Chain-of-spheres exchange with overlap fitting

Conventions. Basis functions χ_m are real, and N is their number. S is the overlap matrix. P is the density matrix of one spin in a closed shell, P = Σ_i c_i c_iᵀ over occupied orbitals, so P is symmetric. The exchange matrix is

K_mn = Σ_kl P_kl (mk|nl),
(mk|nl) = ∫∫ χ_m(r) χ_k(r) χ_n(r′) χ_l(r′) / |r − r′| dr dr′.

It enters the Fock matrix as −K, and the exchange energy of both spins is −Tr(PK). Formulas are in atomic units. A grid has N_g points r_g with positive weights w_g. The superscript ᵀ means transpose.

PROBLEM 1. One integration on a grid

Integrate over r′ analytically and over r on the grid. Write the result as a matrix product, make it symmetric, and show what this does to the exchange energy.

Solution. Define the potential integral at a grid point,

A_nl(g) = ∫ χ_n(r′) χ_l(r′) / |r′ − r_g| dr′.

The quadrature over r replaces (mk|nl) by Σ_g w_g χ_m(r_g) χ_k(r_g) A_nl(g). Split each weight evenly between the two functions at r_g:

X_mg = √w_g χ_m(r_g).

Then K_mn ≈ Σ_g X_mg Σ_l A_nl(g) Σ_k P_lk X_kg. Reading from the right, this is three steps:

F = P X
G_ng = Σ_l A_nl(g) F_lg
K ≈ X Gᵀ

The exact K is symmetric, because (mk|nl) = (nl|mk) and P is symmetric. The product X Gᵀ need not be, since r is treated on the grid and r′ is not. The symmetrised matrix is

K = ½ (X Gᵀ + G Xᵀ).

A trace is unchanged by transposition, so Tr(P X Gᵀ) = Tr(G Xᵀ P) = Tr(P G Xᵀ). Symmetrisation therefore leaves the exchange energy at given P unchanged.

PROBLEM 2. The potential integral

Find A_nl(g) for two s-type Gaussians, χ_n = exp(−α|r − R_n|²) and χ_l = exp(−β|r − R_l|²). What is the potential outside a spherical charge of finite radius?

Solution. Completing the square in the exponent gives one Gaussian:

χ_n χ_l = E exp(−p|r − C|²),
p = α + β, C = (αR_n + βR_l)/p, E = exp(−αβ|R_n − R_l|²/p).

For a spherical charge density ρ(s) about C, the potential at distance D from C is

V(D) = (4π/D) ∫₀^D ρ(s) s² ds + 4π ∫_D^∞ ρ(s) s ds.

Insert ρ = exp(−ps²). The two integrals are

∫₀^D s² exp(−ps²) ds = −D exp(−pD²)/(2p) + √π erf(√p D)/(4p^(3/2)),
∫_D^∞ s exp(−ps²) ds = exp(−pD²)/(2p).

The exponential terms cancel in V. With D = |r_g − C|,

A_nl(g) = E (π/p)^(3/2) erf(√p D)/D,

and the limit D → 0 is 2πE/p.

If ρ vanishes beyond some radius and D is larger than that radius, the second integral in V is zero and the first contains the whole charge q. Then V = q/D. Problem 6 uses this form.

PROBLEM 3. Overlap fitting

Let the interaction 1/|r − r′| be replaced by a constant v₀. Find the error of the grid formula, and change the left factor X so that the error vanishes on any grid for which X Xᵀ is invertible.

Solution. For a constant interaction A_nl(g) = v₀ S_nl at each point, and the exact exchange matrix is v₀ S P S. The grid formula gives G = v₀ S P X, hence

X Gᵀ = v₀ (X Xᵀ) P S.

The matrix M = X Xᵀ is the overlap matrix computed on the grid. It stands where S should stand, so the error is v₀ (M − S) P S.

Replace the left X by Q = T X, with an N × N matrix T. The result becomes v₀ T M P S, which is exact for every P if T M = S. Thus

T = S (X Xᵀ)⁻¹, Q = S (X Xᵀ)⁻¹ X, Q Xᵀ = S.

The fitted exchange matrix is

K = ½ (Q Gᵀ + G Qᵀ), with G still built from F = P X.

For constant v₀ both terms equal v₀ S P S, so symmetrisation keeps the exactness. The inverse requires linearly independent rows of X, and therefore N_g ≥ N.

The constant case matters for the Coulomb interaction too. Let the charge χ_n χ_l be confined near a point at distance D from the region where χ_m χ_k is non-zero. Expanding 1/|r − r′| in the extents of both charges divided by D gives A_nl(g) = S_nl/D + higher orders. The leading term does not depend on g, so the fit treats it exactly.

Numerical example. Take a one-dimensional model with lengths as pure numbers: two normalised functions (2/π)^(1/4) exp(−(x − x_m)²) at x₁ = 0 and x₂ = 1. Their overlap is σ = exp(−½). Five grid points are centred on x = 0, with an assumed spacing of 1.5 that also serves as the weight. The occupied orbital is the normalised sum of the functions, so each element of P is 1/(2(1 + σ)). For v₀ = 1:

exact: K₁₁ = (1 + σ)/2 = 0.8033
without fit: K₁₁ = (M₁₁ + M₁₂)/2 = 0.8811
with fit: K₁₁ = 0.8033

The grid is the same in the last two lines.

PROBLEM 4. Cost

Count the operations of one exchange build. Then state premises under which the count grows linearly with N.

Solution. With dense arrays, F = P X takes N² N_g multiplications, the contraction to G takes N² N_g, and X Gᵀ takes N² N_g. There are N(N + 1)/2 distinct integrals A_nl(g) per point. The formal cost is thus of order N² N_g. Forming M costs N² N_g as well, and inverting it is of order N³, which is no higher in order because N_g ≥ N. T does not depend on P and is formed once for a given geometry, basis and grid.

Now assume bounds that do not grow with N:

- at most c functions are non-zero at a grid point;
- at most b functions, itself included, overlap a given function;
- at most d elements in a column of P exceed a fixed threshold, and the others are dropped;
- N_g = qN with fixed q.

At one point F_lg is then non-zero for at most cd functions l. Each l has at most b partners n, so at most bcd integrals A_nl(g) are needed. The product X Gᵀ adds at most bc²d multiplications per point. Summed over qN points, each count is proportional to N.

The third premise carries the weight. The potential A_nl(g) falls off as 1/D for S_nl ≠ 0, which by itself gives no short range. The restriction of l to the neighbourhood of g comes from P.

The fit is applied as Q Gᵀ = T (X Gᵀ). In a chain whose functions are numbered along the axis, M is banded. If its bandwidth, its condition number and the norm ‖M⁻¹‖ stay bounded as N grows, the Demko–Moss–Smith theorem for positive definite banded matrices gives |(M⁻¹)_ij| ≤ C λ^|i−j| with λ < 1 and C independent of N. After a fixed threshold is applied, T has a bounded number of elements per row, and its application is linear in N.

PROBLEM 5. Density matrix of a wide-gap alkane chain

Consider a model of a long alkane chain in a molecular gate dielectric. Keep the carbon backbone, with two orthonormal hybrids a_j and b_j pointing at each other in C–C bond j. They are coupled by −β₁. Neighbouring hybrids b_j and a_(j+1) on the same carbon are coupled by −β₂, with β₁ > β₂ > 0. All hybrids have energy zero, and each bond holds two electrons. Find the gap and a bound on the decay of P.

Solution. For an infinite chain the Bloch matrix has zero diagonal and the off-diagonal element −D(k), with

D(k) = β₁ + β₂ exp(−ik).

The energies are ∓|D(k)|. The minimum of |D| lies at k = π, so the gap is

E_gap = 2(β₁ − β₂).

The lower band is full. The projector onto it has diagonal elements ½ and the ab element ½ D/|D|. Hence P_mm = ½, and P vanishes between different a hybrids and between different b hybrids. Let p_n be the element between a₀ and b_n. With ρ = β₂/β₁ < 1,

p_n = (1/4π) ∫_(−π)^π exp(−ikn) √[(1 + ρ exp(−ik)) / (1 + ρ exp(ik))] dk.

Expand both roots in binomial series and keep the terms with total phase zero. For n ≥ 0,

p_n = ½ ρⁿ Σ_(j≥0) binom(½, j) binom(−½, n + j) ρ^(2j),
p_(−n) = ½ ρⁿ Σ_(j≥0) binom(½, n + j) binom(−½, j) ρ^(2j).

No binomial coefficient here exceeds 1 in magnitude, and the sum of ρ^(2j) is 1/(1 − ρ²). Therefore

|p_n| ≤ ρ^|n| / (2(1 − ρ²)).

Since ρ = 1 − E_gap/(2β₁), a wider gap at fixed β₁ gives a smaller ρ and a faster exponential decay of this bound.

With the assumed couplings β₁ = 7 eV and β₂ = 2 eV, the model has a gap of 10 eV and ρ = 0.286.

PROBLEM 6. Fitted exchange in the chain

Apply the fitted grid formula to this chain. Compare its off-diagonal elements with the exact ones of the model, and count the integrals for a segment of 1000 bonds at a density threshold ε = 10⁻⁶.

Model. The hybrid centres lie on a straight line with equal spacing L/2, where L = 1.3 Å is an assumed length per bond. Each density χ_m² is spherical and confined to a ball of radius L/4. Products of different hybrids are dropped in overlaps, in two-electron integrals and on the grid, while β₁ and β₂ remain independent parameters. Each hybrid has six grid points, at an assumed distance a = 0.2 Å from its centre along ±x, ±y and ±z. At each of them X_mg² = μ/6, with an assumed grid norm μ = 0.98 in place of 1.

Solution, exact elements. Dropping the products leaves K_mn = P_mn (mm|nn). For m ≠ n the balls do not overlap, so each charge acts as a point charge at its centre and

K_mn = P_mn / D,

where D is the distance between the centres.

Solution, grid elements. At a point of hybrid m, F_ng = P_nm X_mg, and Problem 2 gives A_nn(g) = 1/|r_g − R_n|. Let f be the average of this potential over the six points. The unfitted result is μ P_mn f. Here S is the unit matrix and X Xᵀ is μ times the unit matrix, so Q = X/μ and

K_mn (fitted) = P_mn f.

The six points are mirror symmetric, so both results are already symmetric in m and n. With the chain along z and t = a/D,

f = (1/(6D)) [1/(1 − t) + 1/(1 + t) + 4/√(1 + t²)]
  = (1/D) [1 + (7/12) t⁴ + higher orders].

The odd orders cancel between opposite points, and the t² terms sum to zero. The fit has removed the factor μ, which would otherwise persist at every distance. What remains is the deviation of the six-point average f from 1/D, whose relative size falls as D⁻⁴ to leading order.

For a₀ and b_n the distance is D = (n + ½)L when n ≥ 0. The exact elements and the relative errors are:

n = 0: D = 0.650 Å, P = 0.490, K = 10.8 eV; error −1.5 % without fit, 0.54 % with fit
n = 1: D = 1.95 Å, P = −0.0692, K = −0.511 eV; error −2.0 % without fit, 0.0065 % with fit
n = 2: D = 3.25 Å, P = 0.0148, K = 0.0655 eV; error −2.0 % without fit, 8.4 × 10⁻⁴ % with fit
n = 3: D = 4.55 Å, P = −0.00351, K = −0.0111 eV; error −2.0 % without fit, 2.2 × 10⁻⁴ % with fit

The fitted error is the smaller one in each of these rows.

The distance D between the centres, treated as continuous, runs from 0.650 Å to 4.55 Å in the plot of the magnitude of the relative error, with a = 0.2 Å and μ = 0.98 held fixed. Without the fit the error levels off near 2.0 %, whereas with the fit it keeps falling as D grows.

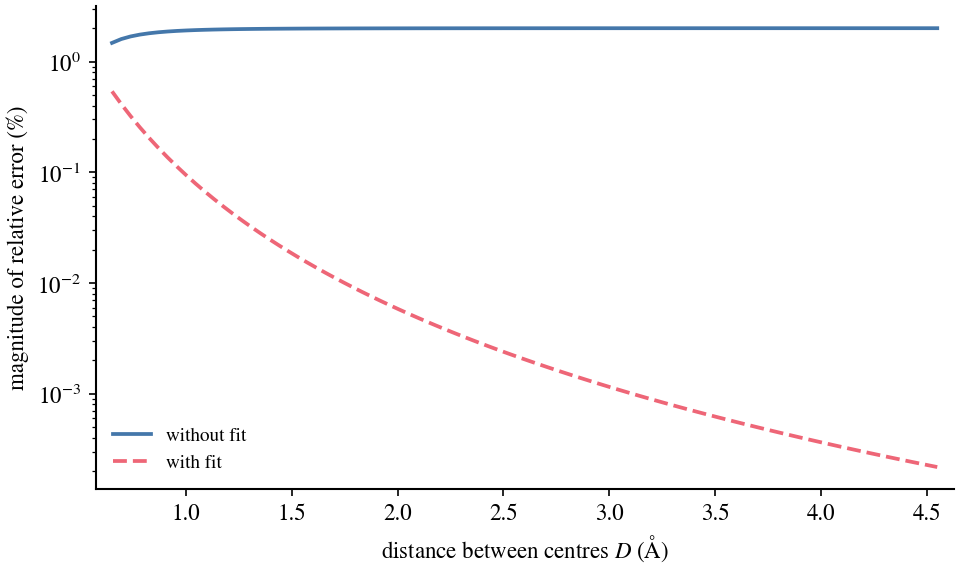

Solution, cost. By the bound of Problem 5, elements p_n with |n| ≥ n_c do not exceed ε if

n_c = smallest integer ≥ ln[1/(2ε(1 − ρ²))] / ln(1/ρ).

This gives n_c = 11. Each hybrid keeps 2n_c − 1 partners of the other kind and its own diagonal element, hence 2n_c = 22 elements of P. A dropped exchange element of the model is at most ε/((n_c − ½)L) in magnitude, which is 1.05 × 10⁻⁶ eV.

The segment has N = 2000 hybrids and N_g = 6N = 12000 grid points. All distinct pairs at all points would require N(N + 1)N_g/2 = 2.40 × 10¹⁰ integrals A. Dropping products of different hybrids and small elements of P leaves 2n_c N_g = 2.64 × 10⁵. Since n_c depends on ρ and ε but not on N, doubling the segment doubles this number. The fit adds one division by μ per kept element of X Gᵀ, so the fitted exchange build is linear in the chain length.